# Capacitance and current barriers at a contact with a donor sheet

The barrier of a metal–semiconductor contact can be obtained in two ways. The capacitance under reverse bias probes the depletion layer; its voltage intercept, with the usual corrections, gives the height at which the depletion-layer band would meet the metal. Thermionic current instead depends on the highest energy an electron must pass. The figure compares these heights for n-type silicon at zero bias, in a continuum model that includes the electron's image force. Two of the contacts also contain a sheet of ionized donors, with density $N=10^{13}\ \mathrm{cm^{-2}}$, at distance $d$ from the metal.

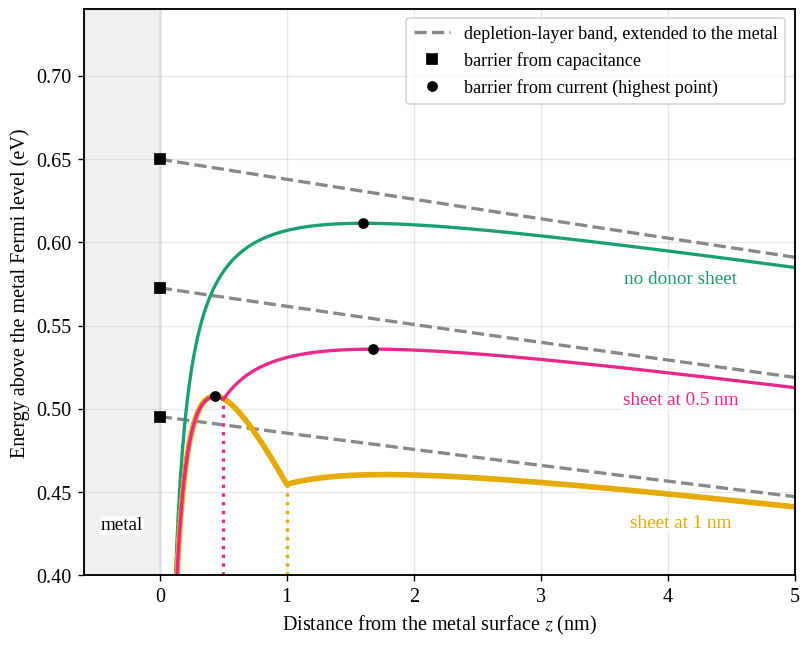

Follow the squares first. Each step of 0.5 nm in $d$ brings them down by the same amount, because the sheet and its screening charge on the metal form a parallel-plate capacitor. With $\varepsilon$ the permittivity of silicon, the capacitance barrier falls by

$$\Delta_C=\frac{e^2Nd}{\varepsilon}.$$

The circles take two unequal steps. In the second, the highest point jumps from outside the sheet to the narrow peak between sheet and metal. To the left of 0.5 nm the yellow and magenta curves coincide: an electron there feels the field $eN/\varepsilon$ and its own image, and neither depends on where the sheet lies. Neglecting the much weaker depletion field, the top of this inner peak lies below the original barrier of 0.65 eV by

$$\Delta_I=\frac{e^2}{\varepsilon}\sqrt{\frac{N}{4\pi}}.$$

Once the inner peak is the highest point, the two barriers therefore carry different information. The current barrier gives $N$, the capacitance barrier gives the product $Nd$, and together they locate the sheet.

They also have a definite crossing. Setting $\Delta_C=\Delta_I$ gives

$$d^*=\frac{1}{\sqrt{4\pi N}}\approx 0.9\ \mathrm{nm}$$

for $N=0.1\ \mathrm{nm^{-2}}$. The magenta contact lies on one side of this distance and the yellow contact on the other; compare the order of square and circle in each. The sign of the difference between the two measured barriers thus tells, in this model, whether the donors lie nearer to the metal than $d^*$ or farther away.

In a real contact the sign is less secure than the capacitance shift. Electrons can tunnel through so thin a peak, which lowers the barrier inferred from current and may hide the reversal. The peak is also less than half a nanometre from the metal, where a continuum image force is doubtful, and donors about 3 nm apart do not act there as a uniform sheet.